## How the number of domains responds: Ge(111)-c(2×8)

### The counting rule

Let $\mathcal G$ be the plane group of the unreconstructed surface on one terrace, with translation lattice $T_G$ and point group $G$. A domain $D$ of the reconstruction, taken together with the substrate below it, is left unchanged by a subgroup $\mathcal H$ of $\mathcal G$, with translation lattice $T_H$ and point group $H$. Here $G$ and $H$ are the sets of linear parts of the operations. Their orders are written $g=|G|$ and $h=|H|$. The ratio of the primitive cell areas is the finite integer

$$m=\frac{A_H}{A_G}=[T_G:T_H].$$

Every operation of $\mathcal G$ turns $D$ into a domain of the same energy. Two operations $\alpha$ and $\beta$ give the same domain if and only if $\alpha^{-1}\beta$ lies in $\mathcal H$. The number $N$ of equivalent domains is therefore the index $[\mathcal G:\mathcal H]$.

To evaluate it, identify points that differ by a vector of $mT_G$. This lattice lies in $T_H$, because the quotient $T_G/T_H$ has order $m$, and every operation of $G$ maps it onto itself. The patch contains $m^2$ substrate cells. On it $\mathcal G$ has $m^2g$ distinct operations and $\mathcal H$ has $(m^2/m)h$. Division gives

$$N=\frac{m^2g}{mh}=m\,\frac{g}{h}.$$

Translations alone carry $D$ into $m$ domains, $D$ included, because those that leave it unchanged form $T_H$. The $N$ domains thus fall into $g/h$ sets of $m$ translational domains each. If $H=G$, there is one set: a 7×7 cell with $H=G$ has 49 translational domains.

### The reference case

Germanium has the diamond structure. Let $\mathbf a_1,\mathbf a_2$ be the primitive vectors of its bulk-terminated (111) surface, of equal length $a$ and at an angle $2\pi/3$, and let $(x,y)$ denote $x\mathbf a_1+y\mathbf a_2$. The lattice by itself has a sixfold axis, but the atomic layers, stacked over the positions $(0,0)$, $(2/3,1/3)$ and $(1/3,2/3)$, reduce the symmetry to $G=3m$, with $g=6$. This group is generated by

$$C:(x,y)\to(-y,\;x-y),\qquad M:(x,y)\to(y-x,\;y),$$

a rotation by a third of a turn and a reflection that reverses $\mathbf a_1$.

As a model of the c(2×8) reconstruction, assume adatoms on threefold axes of the substrate, with the origin on one of them. The adatoms occupy $(0,0)$ and $(0,2)$, repeated by the primitive vectors

$$\mathbf b_1=2\mathbf a_1,\qquad \mathbf b_2=\mathbf a_1+4\mathbf a_2 .$$

Assume also that relaxation of the other atoms preserves the symmetry operations shared by the substrate and this adatom pattern. The area ratio is

$$m=\det\begin{pmatrix}2&1\\0&4\end{pmatrix}=8.$$

The rectangular cell spanned by $2\mathbf a_1$ and $4\mathbf a_1+8\mathbf a_2$ has twice this area. It is centred, and its area must not be used for $m$.

To find $H$, write the two operations in the basis $\mathbf b_1,\mathbf b_2$:

$$M\to\begin{pmatrix}-1&1\\0&1\end{pmatrix},\qquad
C\to\begin{pmatrix}-1/4&-13/8\\1/2&-3/4\end{pmatrix}.$$

The entries for $M$ are integers, so $M$ maps the superlattice onto itself. It fixes $(0,0)$ and carries $(0,2)$ to $(2,2)$, which is again an adatom. Hence $M$ belongs to $H$. The entries for $C$ are not all integers, so $C$ does not belong to $H$. Neither does $C^2$, whose square is $C$. Neither of the other two reflections can belong, since its product with $M$ would be a rotation in $H$. Thus $h=2$, and

$$N_0=8\times\frac{6}{2}=24.$$

There are three orientations, each with 8 translational domains.

### The question

Start from this c(2×8) model and make one change at a time:

- **A. Height alternation.** The adatoms at $(2p,8q)$, with integer $p,q$, are raised. All other adatoms keep their heights.
- **B. Sideways displacement.** In every primitive cell, the adatom that started at $(0,2)$ moves by the same small distance along $+\mathbf a_1$.
- **C. New row registry.** The adatom rows with $y=4$ and $y=6$, modulo 8, slide by $\mathbf a_1$.
- **D. Uniaxial strain.** The substrate is stretched homogeneously along $\mathbf a_1$, and the domains deform with it without further rearrangement.

Does the number of equivalent domains rise or fall, and by how much?

A second response concerns domain walls. Suppose that two nuclei on one terrace choose independently, with equal probability, among the $N$ equivalent domains. What are the probabilities that they match, that they differ by a translation alone, and that a point operation is needed to relate them?

### Prediction by reasoning

**A.** The translation $\mathbf b_2$ now carries a raised adatom to one that is not raised. It ceases to be a symmetry, so $m$ rises. The reflection $M$ preserves the rows and the raised set, so $h$ stays. The number of domains must rise, and all the added variety is translational.

**B.** The same displacement occurs in every primitive cell, so $m$ stays. The reflection reverses the displacement, so $h$ falls. The number of domains must rise again, but now the added variety comes from reflection.

**C.** In the original pattern, $x$ is even in the rows $y=0,2$ and odd in the rows $y=4,6$. After the slide, $x$ and $y$ are even for every adatom. The pattern has become 2×2. Its cell is smaller, and it regains the threefold rotation. Both the fall of $m$ and the rise of $h$ reduce $N$.

**D.** Strain acts on $g$. The reflection $M$ leaves the strain unchanged, while the rotation $C$ does not. Domains formerly related by rotation need no longer have equal energy. The original set must split into smaller equivalent sets, although the total number of domain configurations is preserved.

### Calculation

**Change A.** The new primitive vectors are $2\mathbf a_1$ and $4\mathbf a_1+8\mathbf a_2$. They give $m=16$, and with $h=2$

$$N_A=16\times\frac{6}{2}=48.$$

The change is an increase of 24 domains, a factor of 2.

**Change B.** In the basis $\mathbf a_1,\mathbf a_2$, the displacement $(\delta,0)$ becomes $(-\delta,0)$ under $M$. Combining $M$ with a translation does not alter this sign. Nor can such a combination exchange the displaced and undisplaced adatoms: a shift by two rows would replace the row sequence even, even, odd, odd by one with its registry changes in the wrong places. Hence $h=1$, and

$$N_B=8\times\frac{6}{1}=48.$$

The total equals that of change A, but its division is different. Change A gives three sets of 16 translational domains, whereas change B gives six sets of 8.

**Change C.** The primitive vectors are $2\mathbf a_1$ and $2\mathbf a_2$, so $m=4$. All operations of $3m$ preserve this adatom lattice, so $h=6$. Therefore

$$N_C=4\times\frac{6}{6}=4.$$

The number falls by 20. Halving $m$ contributes a factor $1/2$, and tripling $h$ contributes a factor $1/3$.

Changes A, B and C each apply the counting rule $N=mg/h$ with $g=6$, plotted here against $m$ for the three values of $h$; only integer $m$ has a meaning, and the lines guide the eye. From the c(2×8) point, change A moves along the line $h=2$, while change B rises at fixed $m$ to the line $h=1$ and reaches the same $N$. Change C moves to smaller $m$ and also drops to the line $h=6$.

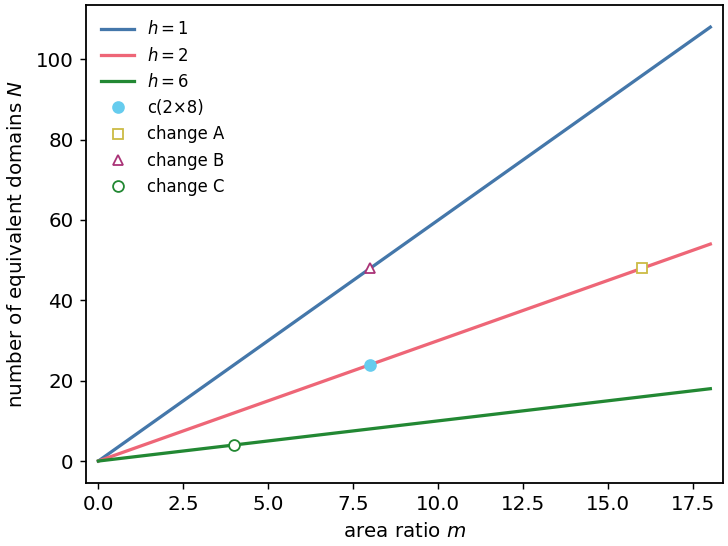

**Change D.** In Cartesian axes with the first axis along $\mathbf a_1$, the strain tensor is $\operatorname{diag}(\varepsilon,0)$ with $\varepsilon\ne0$. Reflection of the first axis leaves it unchanged. Rotation by a third of a turn changes its first diagonal component from $\varepsilon$ to $\varepsilon/4$, so $C$ is lost. The other two reflections are lost as well, because their products with $M$ are rotations. The strained substrate has $G'=\{1,M\}$ and $g'=2$. Both cell areas change by the same factor, so $m$ stays.

The three orientations no longer share one value of $h'$, the order of the symmetry retained under strain. The orientation with $\mathbf b_1$ along $\mathbf a_1$ retains $M$, so $h'=2$. Each of the other two had a different reflection, now lost, so $h'=1$. The two classes contain

$$N_{D1}=8\times\frac22=8,\qquad
N_{D2}=8\times\frac21=16$$

domains. Their sum is the original 24. The first class has one orientation. The second has two, interchanged by $M$. The counting rule fixes the sizes of the classes but not which of them has the lower energy.

### Consequence for meeting domains

For a given first nucleus, one of the $N$ choices for the second gives a match, and $m-1$ choices differ by a translation alone. The remaining $N-m$ require a point operation. Hence

$$p_0=\frac1N,\qquad p_t=\frac{m-1}{N},\qquad p_p=1-\frac mN=1-\frac hg .$$

The last probability does not contain $m$. Enlarging the cell at fixed point groups therefore leaves the probability of a rotational or reflected mismatch unchanged.

| Case | $m$ | $g$ | $h$ | $N$ | $p_0$ | $p_t$ | $p_p$ |
|---|---:|---:|---:|---:|---:|---:|---:|
| c(2×8) | 8 | 6 | 2 | 24 | 0.042 | 0.292 | 0.667 |
| A | 16 | 6 | 2 | 48 | 0.021 | 0.312 | 0.667 |
| B | 8 | 6 | 1 | 48 | 0.021 | 0.146 | 0.833 |
| C | 4 | 6 | 6 | 4 | 0.250 | 0.750 | 0 |
| D, first class | 8 | 2 | 2 | 8 | 0.125 | 0.875 | 0 |
| D, second class | 8 | 2 | 1 | 16 | 0.062 | 0.438 | 0.500 |

For change D, each row assumes that both nuclei belong to the stated class. Changes A and B make a match equally improbable. They differ in the walls: A raises the translational probability $p_t$ at constant $p_p$, while B lowers $p_t$ and raises $p_p$.

### A direct count

The value $N_0$ can be checked without first identifying $H$. On a periodic patch of 8×8 substrate cells, $\mathcal G$ has 384 distinct operations. A symmetry of the c(2×8) pattern must send the adatoms at $(0,0)$, $(0,2)$ and $(1,4)$ to adatom positions. Testing all operations leaves 16. Their linear parts are the identity and $M$, which preserve the superlattice, so correct images of the two basis adatoms guarantee correct images of all the others. The number of different patterns is the quotient,

$$\frac{384}{16}=24,$$

in agreement with $mg/h$.